# Friction splits the edge singularity exponents

A level, rigid wafer that slides on an elastic pad has an unbounded contact pressure at both edges. Friction makes the pressure grow faster towards the trailing edge and more slowly towards the leading edge. The derivation finds the surface response of the pad, turns the flat-wafer condition into an integral equation for the pressure, and solves that equation in closed form.

## Premises and conventions

1. The pad is a homogeneous, isotropic, linear elastic half-space $z>0$ with Young's modulus $E$ and Poisson's ratio $0\le\nu\le 1/2$. The axis $z$ points into the pad. Strains are small, and inertia is left out.
2. The wafer is a rigid strip with a flat face on $-a<x<a$. It is long in the $y$ direction, so the pad deforms in plane strain. The carrier holds the face level.
3. The wafer moves in the $+x$ direction relative to the pad. The leading edge is therefore $x=+a$ and the trailing edge is $x=-a$.
4. The whole face is in contact and slips. Coulomb's law holds at each point with a constant coefficient $\mu$. The wafer drags the pad surface along $+x$, so the shear traction on the pad is $q(x)=\mu p(x)$, where $p\ge 0$ is the pressure.
5. The surface outside the strip carries no traction. The normal load per unit length in $y$ is $P=\int_{-a}^{a}p\,dx>0$.
6. The pressure is Hölder continuous inside the strip. At each edge it equals a power $s^{-\lambda}$ of the distance $s$ to that edge, with $0\le\lambda<1$, times a Hölder continuous function. The power may differ between the edges, and $\lambda<1$ keeps the load finite.

## Step 1: surface slope of the pad

Let $w(x)$ be the surface displacement in the $+z$ direction. Fourier transforms are defined by $\hat f(k)=\int f(x)e^{-ikx}dx$.

In plane strain without body forces, the stresses follow from an Airy function $\phi$:

$$\sigma_{xx}=\phi_{zz},\qquad \sigma_{zz}=\phi_{xx},\qquad \sigma_{xz}=-\phi_{xz},\qquad \nabla^4\phi=0 .$$

For a mode $e^{ikx}$ with $k\neq0$ and $\kappa=|k|$, the solution that decays with depth is

$$\phi=(A+Bz)e^{-\kappa z}e^{ikx}.$$

The outward normal of the pad surface is $-z$. The tractions $p$ along $+z$ and $q$ along $+x$ therefore require $\sigma_{zz}=-p$ and $\sigma_{xz}=-q$ at $z=0$. For the mode amplitudes this gives

$$-k^2A=-\hat p,\qquad -ik(B-\kappa A)=-\hat q,$$

$$A=\frac{\hat p}{k^2},\qquad B=\frac{\hat p}{\kappa}-\frac{i\hat q}{k}.$$

Hooke's law in plane strain reads

$$\varepsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right].$$

The displacement of the mode vanishes at great depth, because a rigid motion cannot vary as $e^{ikx}$ with $k\ne0$. Hence $\hat w=-\int_0^\infty\hat\varepsilon_{zz}\,dz$. The two integrals needed are

$$\int_0^\infty\hat\sigma_{zz}\,dz=-(\kappa A+B),\qquad \int_0^\infty\hat\sigma_{xx}\,dz=\kappa A-B .$$

They give

$$\hat w=\frac{1+\nu}{E}\left[\kappa A+(1-2\nu)B\right]
=\frac{1+\nu}{E}\left[\frac{2(1-\nu)\hat p}{\kappa}-\frac{i(1-2\nu)\hat q}{k}\right].$$

Multiplication by $ik$ turns displacement into slope:

$$\widehat{w'}=\frac{1+\nu}{E}\left[2(1-\nu)\,i\,\mathrm{sgn}(k)\,\hat p+(1-2\nu)\hat q\right].$$

The principal-value transform of $1/x$ is

$$\int\frac{e^{-ikx}}{x}dx=-2i\int_0^\infty\frac{\sin kx}{x}dx=-i\pi\,\mathrm{sgn}(k).$$

By the convolution theorem, $i\,\mathrm{sgn}(k)\hat p$ is thus the transform of $-\frac1\pi\,\mathrm{PV}\!\int p(t)/(x-t)\,dt$. In real space,

$$w'(x)=\frac{1+\nu}{E}\left[-\frac{2(1-\nu)}{\pi}\,\mathrm{PV}\!\int_{-a}^{a}\frac{p(t)}{x-t}dt+(1-2\nu)\,q(x)\right].$$

The last term couples friction to the pressure problem: a shear traction along $+x$ adds a positive slope at the point where it acts.

## Step 2: the integral equation

A flat, level face imposes $w'(x)=0$ for $|x|<a$. With $q=\mu p$, the slope formula becomes

$$\frac1\pi\,\mathrm{PV}\!\int_{-a}^{a}\frac{p(t)}{x-t}dt=\eta\,p(x),\qquad \eta=\frac{\mu(1-2\nu)}{2(1-\nu)} .$$

Young's modulus has cancelled. The pressure depends on the pad through $\nu$ and $\mu$, which enter together in the single number $\eta$.

Since $\eta$ is finite and not negative, there is one number $c$ with

$$\tan(\pi c)=\eta,\qquad 0\le c<\tfrac12 .$$

## Step 3: a boundary problem for an analytic function

Define, for complex $\zeta$ off the segment $[-a,a]$,

$$F(\zeta)=\frac1\pi\int_{-a}^{a}\frac{p(t)}{\zeta-t}dt .$$

This function is analytic off the segment and behaves as $P/(\pi\zeta)$ at large $|\zeta|$. The Plemelj formulas give its values just above $(+)$ and just below $(-)$ the segment:

$$F_\pm(x)=\frac1\pi\,\mathrm{PV}\!\int_{-a}^{a}\frac{p(t)}{x-t}dt\mp i\,p(x)=(\eta\mp i)\,p(x).$$

The second equality uses the integral equation. Because $\eta\mp i=\mp i\,e^{\pm i\pi c}/\cos(\pi c)$, the two values are linked by

$$\frac{F_+}{F_-}=\frac{\eta-i}{\eta+i}=-e^{2\pi ic}.$$

A function with this ratio is

$$F_0(\zeta)=(\zeta-a)^{-1/2+c}\,(\zeta+a)^{-1/2-c},$$

with both arguments taken between $-\pi$ and $\pi$. For real $\zeta<-a$ the exponents add to $-1$, so the phases above and below agree and $F_0$ has no cut there. On the segment, $\zeta-a$ has argument $\pm\pi$ and $\zeta+a$ has argument zero. Therefore

$$F_{0\pm}(x)=\mp i\,e^{\pm i\pi c}\,(a-x)^{-1/2+c}(a+x)^{-1/2-c},$$

whose ratio is $-e^{2\pi ic}$, as required.

## Step 4: the solution is unique

Consider $G=F/F_0$. Its values above and below the open segment agree, so $G$ is analytic everywhere except possibly at $\zeta=\pm a$.

By premise 6 and the end-point theorem for Cauchy integrals, $F$ grows more slowly than $1/|\zeta\mp a|$ at each edge. Both exponents in $F_0$ are negative, so $1/F_0$ tends to zero at each edge. Hence $(\zeta\mp a)G\to0$, and both isolated singularities are removable.

At large $|\zeta|$, $F_0\to1/\zeta$ and $G\to P/\pi$. By Liouville's theorem $G$ equals $P/\pi$ everywhere, so $F=(P/\pi)F_0$. Comparing $F_+=(\eta-i)p$ with $(P/\pi)F_{0+}$ gives the pressure:

$$\boxed{\,p(x)=\frac{P\cos(\pi c)}{\pi}\,(a-x)^{-1/2+c}\,(a+x)^{-1/2-c}\,}$$

This pressure is positive on the whole face, which agrees with premise 4.

## Step 5: check by direct substitution

Set $x=a\tanh b$ and $t=a\tanh y$. Then

$$x-t=\frac{a\sinh(b-y)}{\cosh b\,\cosh y},\qquad p(t)\propto\cosh y\;e^{-2cy},\qquad dt=\frac{a\,dy}{\cosh^2y}.$$

With $v=b-y$, the left side of the integral equation becomes

$$\frac1\pi\,\mathrm{PV}\!\int_{-a}^{a}\frac{p(t)}{x-t}dt=\frac{p(x)}{\pi}\,\mathrm{PV}\!\int_{-\infty}^{\infty}\frac{e^{2cv}}{\sinh v}dv=\frac{p(x)}{\pi}\int_0^\infty\frac{2\sinh(2cv)}{\sinh v}dv .$$

The change of variable is smooth, so symmetric gaps around $y=b$ yield the same principal value. Expanding $1/\sinh v=2\sum_{n\ge0}e^{-(2n+1)v}$ and integrating term by term gives

$$\int_0^\infty\frac{2\sinh(2cv)}{\sinh v}dv=\sum_{n=0}^\infty\frac{8c}{(2n+1)^2-4c^2}=\pi\tan(\pi c),$$

where the last equality is the partial-fraction series of the tangent. The left side is therefore $\tan(\pi c)\,p(x)=\eta\,p(x)$, and the sign of $c$ is confirmed.

## Step 6: the edge exponents

Let $s$ be the distance from an edge, measured into the contact. As $s\to0$,

$$p_{\text{trail}}\to\frac{P\cos(\pi c)}{\pi}(2a)^{-1/2+c}\,s^{-1/2-c},$$

$$p_{\text{lead}}\to\frac{P\cos(\pi c)}{\pi}(2a)^{-1/2-c}\,s^{-1/2+c}.$$

Friction leaves the sum of the two exponents at $-1$ and separates them by $2c$. Four consequences follow.

- **Incompressible pad.** For $\nu=1/2$, $\eta=0$ and $c=0$. Both edges then have the exponent $-1/2$ for every finite $\mu$.
- **Reversed sliding.** Reflection $x\to-x$ exchanges the two edges of the strip. The stronger singularity stays with the trailing edge.
- **Pressure ratio.** At equal distances $s$ from the two edges, the boxed result gives

$$\frac{p_{\text{trail}}(s)}{p_{\text{lead}}(s)}=\left(\frac{2a-s}{s}\right)^{2c}.$$

- **Load offset.** At large $|\zeta|$, the definition of $F$ gives $\pi F=P/\zeta+M/\zeta^2+\dots$, with $M=\int_{-a}^{a}xp\,dx$. The solution gives $\pi F=P\left(1/\zeta-2ca/\zeta^2+\dots\right)$. Hence $M=-2caP$: the pressure resultant lies a distance $2ca$ from the midpoint, towards the trailing edge. To keep the face level, the carrier must supply a moment of magnitude $2caP$ per unit length about the midpoint of the face.

## Numerical illustration: SiC on a hard pad

A SiC strip, treated as rigid, slides with $\mu=0.6$ on a model hard pad with an assumed Poisson's ratio $\nu=0.3$. The strip width is $2a=10$ mm and the mean pressure is $\bar p=P/(2a)=30$ kPa. The pad is the half-space of premise 1, so the numbers below belong to this model.

The friction parameter and the splitting are

$$\eta=\frac{\mu(1-2\nu)}{2(1-\nu)}=0.171,\qquad c=\frac{\arctan\eta}{\pi}=0.0540.$$

The trailing exponent is $-1/2-c=-0.554$, and the leading exponent is $-1/2+c=-0.446$.

With $\xi=s/(2a)$, the boxed pressure takes the form

$$p_{\text{trail}}=\frac{\bar p\cos(\pi c)}{\pi}\,\xi^{-1/2-c}(1-\xi)^{-1/2+c},$$

$$p_{\text{lead}}=\frac{\bar p\cos(\pi c)}{\pi}\,\xi^{-1/2+c}(1-\xi)^{-1/2-c}.$$

At $s=0.1$ mm from each edge, these formulas give:

| Location | Pressure (kPa) |
|---|---|
| Trailing edge, with friction | 121 |
| Either edge, $\mu=0$ | 96.0 |
| Leading edge, with friction | 73.8 |

At this distance friction raises the trailing pressure and lowers the leading pressure. Their ratio is 1.64. If removal follows Preston's law, with a rate proportional to pressure times sliding speed and with the same coefficient and speed at both edges, the local removal rates have this same ratio. The pressure resultant lies $2ca=0.540$ mm from the midpoint, on the trailing side.

The contact pressure $p$ is plotted against the distance $s$ from each edge, up to the midpoint of the face, on logarithmic axes. The strip width is 10 mm, the mean pressure 30 kPa and $\nu=0.3$; the curves with friction have $\mu=0.6$. Towards the edge the curves fan out, with the trailing pressure rising more steeply than the frictionless one and the leading pressure less steeply, while the two curves with friction meet at the midpoint.

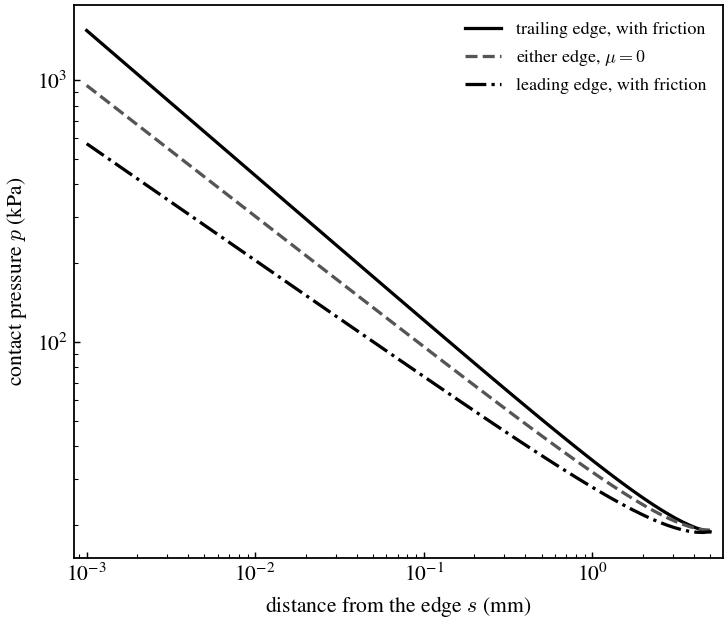

